# Tension on n-type silicon: which correction comes first?

Fresh curves for lightly doped bulk silicon at 300 K, with tension and current both along [100]. Tension raises the two conduction-band valleys on its own axis. Electrons move to the other four, where they are more mobile along the current, and the resistivity falls. The model changes only the valley populations, not the mobilities within a valley.

The green line, the resistance change due to the sample getting longer and thinner, starts nearly two decades below the blue. What I notice is the red line, the error of the linear law. It climbs two decades for each decade of tension, twice as steeply as green, so they have to cross. Left of that crossing, shape is the first correction to make; right of it, curvature is. Both corrections make the fall in resistance smaller than the linear law says.

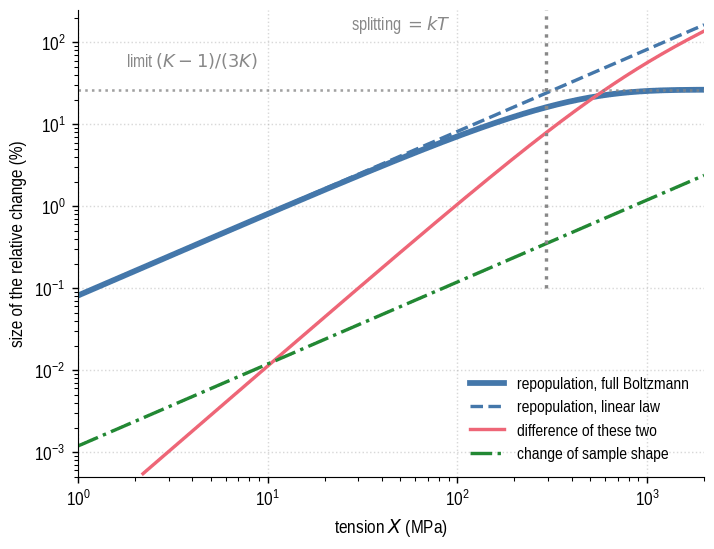

Where does the red error come from? My guess is the Boltzmann factor, but a slope of two only says "quadratic". There is a second candidate: populations set the conductivity, and resistivity is its reciprocal, which is curved too.

Quick sum at 100 MPa. The linear law gives 8.2%. Suppose the conductivity really rose by exactly that much:

$$1-\frac{1}{1.082}=0.076$$

The resistivity would fall by 7.6%, so the reciprocal alone costs 0.6 percentage points. Red at 100 MPa reads about 1. More than half of the error is therefore plain inversion, and the Boltzmann populations supply the smaller part. So at moderate tension, a law linear in conductivity would do better than this one, with no new physics in it.

Does that hold at the right edge? There the dashed line reads about 160%, which would mean a negative resistivity. Inversion repairs the sign:

$$1-\frac{1}{2.6}\approx 0.62$$

But solid blue ends far below 62%, flat against the dotted limit. Here the populations do matter: the raised valleys are almost empty, and there is hardly anyone left to move. The limit contains only $K$, the mobility across a valley's axis divided by that along it. Neither the temperature nor the size of the valley shift enters.

Scale, for the next time I need it:

- **Up to the red–green crossing:** the linear law is enough, and shape is a correction of about 1.5% of the effect.
- **From there to the vertical dotted line**, where the valley splitting equals $kT$: curvature grows from a small correction to a large one. Use the full curve.
- **Near 2000 MPa:** repopulation has stalled but green has not. Shape is now roughly a tenth of blue, no longer negligible.

One caution about the first range: the model's initial slope is itself about a fifth smaller than the measured one. For a real sample, that gap matters far more than the shape term.